MARGIN COMMENTS: HOW RESISTIVITY SETS THE EFFECTIVE VALENCE

The problem. Hydrogen is dissolved in five niobium wiring lines whose resistivity ρ is raised by vanadium alloying. At one temperature, the drift velocity v and the diffusion coefficient D of the dilute hydrogen give its effective valence Z* through the Nernst–Einstein relation v = D Z* e E/(k_B T). The field E comes from voltage probes. The readings below are made for the exercise and rounded as data are (1 Ω nm = 1 nΩ m).

Line | ρ (Ω nm) | Z*
1 | 150 | 2.24
2 | 200 | 1.86
3 | 260 | 1.72
4 | 330 | 1.52
5 | 420 | 1.46

Each Z* has an independent standard error δ = 0.04, rounding included. All five resistivities share one relative standard error g = 0.02, which comes from the common cross-section of the lines. Find the direct valence, the strength and sign of the carrier wind, and the transport cross-section of hydrogen.

Comment 1. Conventions and premises.
The force on a hydrogen is F = Z* e E, with e > 0 and F counted positive along E. The model has one spherical, parabolic band. Its carriers have density n, charge s e, quasi-momentum ħk and positive mass m; s = −1 means electron-like and s = +1 hole-like. Scattering is elastic, and the quasi-momentum that carriers lose at a hydrogen is taken as the force on that hydrogen. The direct valence Z_d, the sign s, the Fermi wavenumber k_F and the transport cross-section σ_tr are taken to be the same at all alloy contents and temperatures considered.

Comment 2. Where the wind term comes from.
With relaxation time τ, the field gives each carrier a mean drift quasi-momentum p = s e E τ. To first order in E, the Fermi sphere shifts and the occupation changes by

δf = (p/ħ) cos θ δ(k − k_F),

where θ is the angle to the field. A carrier at angle θ transfers quasi-momentum along the field at the mean rate ħk_F cos θ · v_F σ_tr per hydrogen and unit carrier density. Here σ_tr weights each deflection χ by 1 − cos χ. Summing over the sphere, with two spin states, gives

F_w = [2/(2π)³] · 2π k_F³ p v_F σ_tr ∫₀^π cos²θ sin θ dθ = n p v_F σ_tr,

because n = k_F³/(3π²). With the mean free path l = v_F τ, this is F_w = s e E n l σ_tr, so the wind valence is s n l σ_tr.

Comment 3. Why 1/ρ appears.
The same relaxation time fixes the resistivity: ρ = m/(n e² τ) = ħk_F/(n e² l). Hence ρl = ħk_F/(n e²) does not change when l changes, and

Z* = Z_d + K/ρ, K = s ħk_F σ_tr/e².

For electron-like carriers K = −ħk_F σ_tr/e². The ρ in this formula is the total resistivity, because p contains the total relaxation time, whatever shares phonons, vanadium and hydrogen have in it.

Comment 4. The inversion.
Put u = 1/ρ. The model is then a straight line in u, with intercept Z_d and slope K. Let ū and Z̄ be the means over the N = 5 lines, and let S = Σ(uᵢ − ū)². Least squares with equal errors gives

K = Σ(uᵢ − ū)Zᵢ/S, Z_d = Z̄ − Kū.

The results are K = 183 Ω nm and Z_d = 0.996.

One may instead plot Z*ρ against ρ, with slope Z_d and intercept K. The error of each ordinate is then δρᵢ, so each squared residual must be divided by ρᵢ². This restores the sum of squares used above, and both plots give the same parameters.

Comment 5. How the errors carry through.
The slope is a weighted sum of readings, K = Σwᵢ Zᵢ with wᵢ = (uᵢ − ū)/S. Since Σwᵢ² = 1/S, the readings of Z* give K the standard error δ/√S = 11.8 Ω nm. Since Σwᵢ = 0, the errors of K and Z̄ are uncorrelated, and therefore

var Z_d = δ²(1/N + ū²/S), cov(Z_d, K) = −δ²ū/S.

The standard error of Z_d is 0.052, and its correlation coefficient with the random error of K is −0.94.

The shared error acts differently. If every ρ is multiplied by 1 + ε, every u is divided by it. The fitted K is then multiplied by 1 + ε, and Z_d stays put. With ε independent of the errors in Z*, the standard error of K becomes, to first order,

√(δ²/S + g²K²) = 12.3 Ω nm.

The random part is the larger one here.

Comment 6. What the fit says.
The sum of squared residuals divided by δ² is 3.3. For Gaussian errors its expected value is N − 2 = 3 and its standard deviation is √6, so the readings agree with the line within one such deviation. K is positive by more than ten standard errors, so within this model s = +1: the wind is hole-like and pushes hydrogen along the field. The value Z_d = 1, the charge number of a bare proton, lies within one standard error of the fit.

The reciprocal resistivity 1/ρ is the horizontal coordinate in the plot of Z*, which shows the five readings and the fitted line with Z_d = 0.996 and K = 183 Ω nm held fixed. The readings follow the rising line, and its extrapolation to 1/ρ = 0 ends close to the bare-proton value 1.

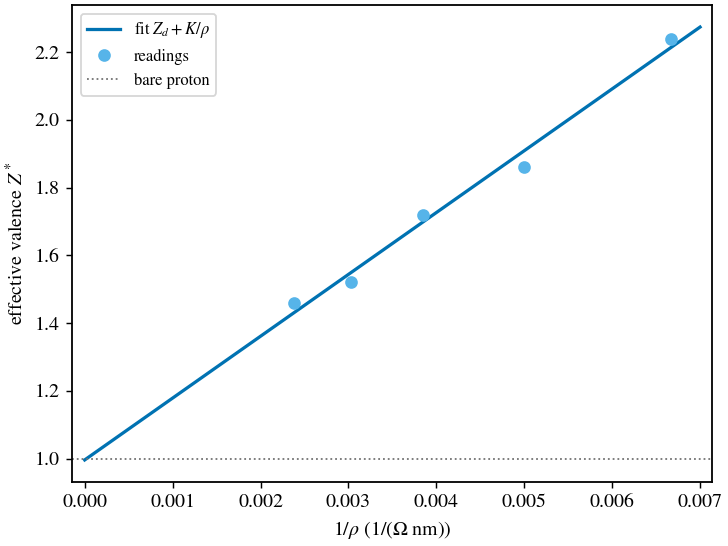

Comment 7. From K to a cross-section.
The data fix the product k_F σ_tr, and a further input is needed to separate it. With an assumed k_F = 10 nm⁻¹,

σ_tr = e²|K|/(ħk_F) = 0.00444 nm²,

with a standard error of 3.0 × 10⁻⁴ nm² at fixed k_F. Multiplying k_F by a factor divides σ_tr by that factor. In this model the mean free path in line 1 is 8.11 nm, and n l σ_tr returns its wind valence, 1.22.

Comment 8. A check that needs no k_F.
Let hydrogen of density N_H add its scattering rate to the others, so that 1/l grows by N_H σ_tr. The resistivity then grows by

Δρ = ħk_F N_H σ_tr/(n e²) = |K| N_H/n.

For N_H/n = 0.01, the fit predicts Δρ = 1.83 Ω nm. A resistivity measurement before and after loading, with N_H/n known, would test the inferred |K| without using any drift data.

Comment 9. What temperature changes.
Under the premises of Comment 1, warming a line acts through l and hence through ρ(T). Since E = ρj at current density j,

F = e j (Z_d ρ + K).

At fixed j the wind part e j K does not depend on temperature, while the direct part follows ρ(T). At fixed E the roles are exchanged: the direct part stays constant and the wind part varies as 1/ρ(T).

Take line 1 at j = 10¹⁰ A/m², and let warming raise its resistivity to an assumed 250 Ω nm. The wind part stays at 1830 eV/m. The direct part rises from 1490 to 2490 eV/m, so the total force grows although Z* falls from the fitted 2.21 to 1.73.

Comment 10. Keep the covariance when predicting.
Writing the prediction as Z*(ρ) = Z̄ + K(1/ρ − ū) separates two uncorrelated errors:

var Z*(ρ) = δ²[1/N + (1/ρ − ū)²/S].

For the warmed line the standard error is 0.018. Adding the random errors of Z_d and K/ρ as if they were independent would give 0.071, more than three times as much. The shared error g drops out if the new resistivity is based on the same cross-section, because K and ρ then carry the same factor.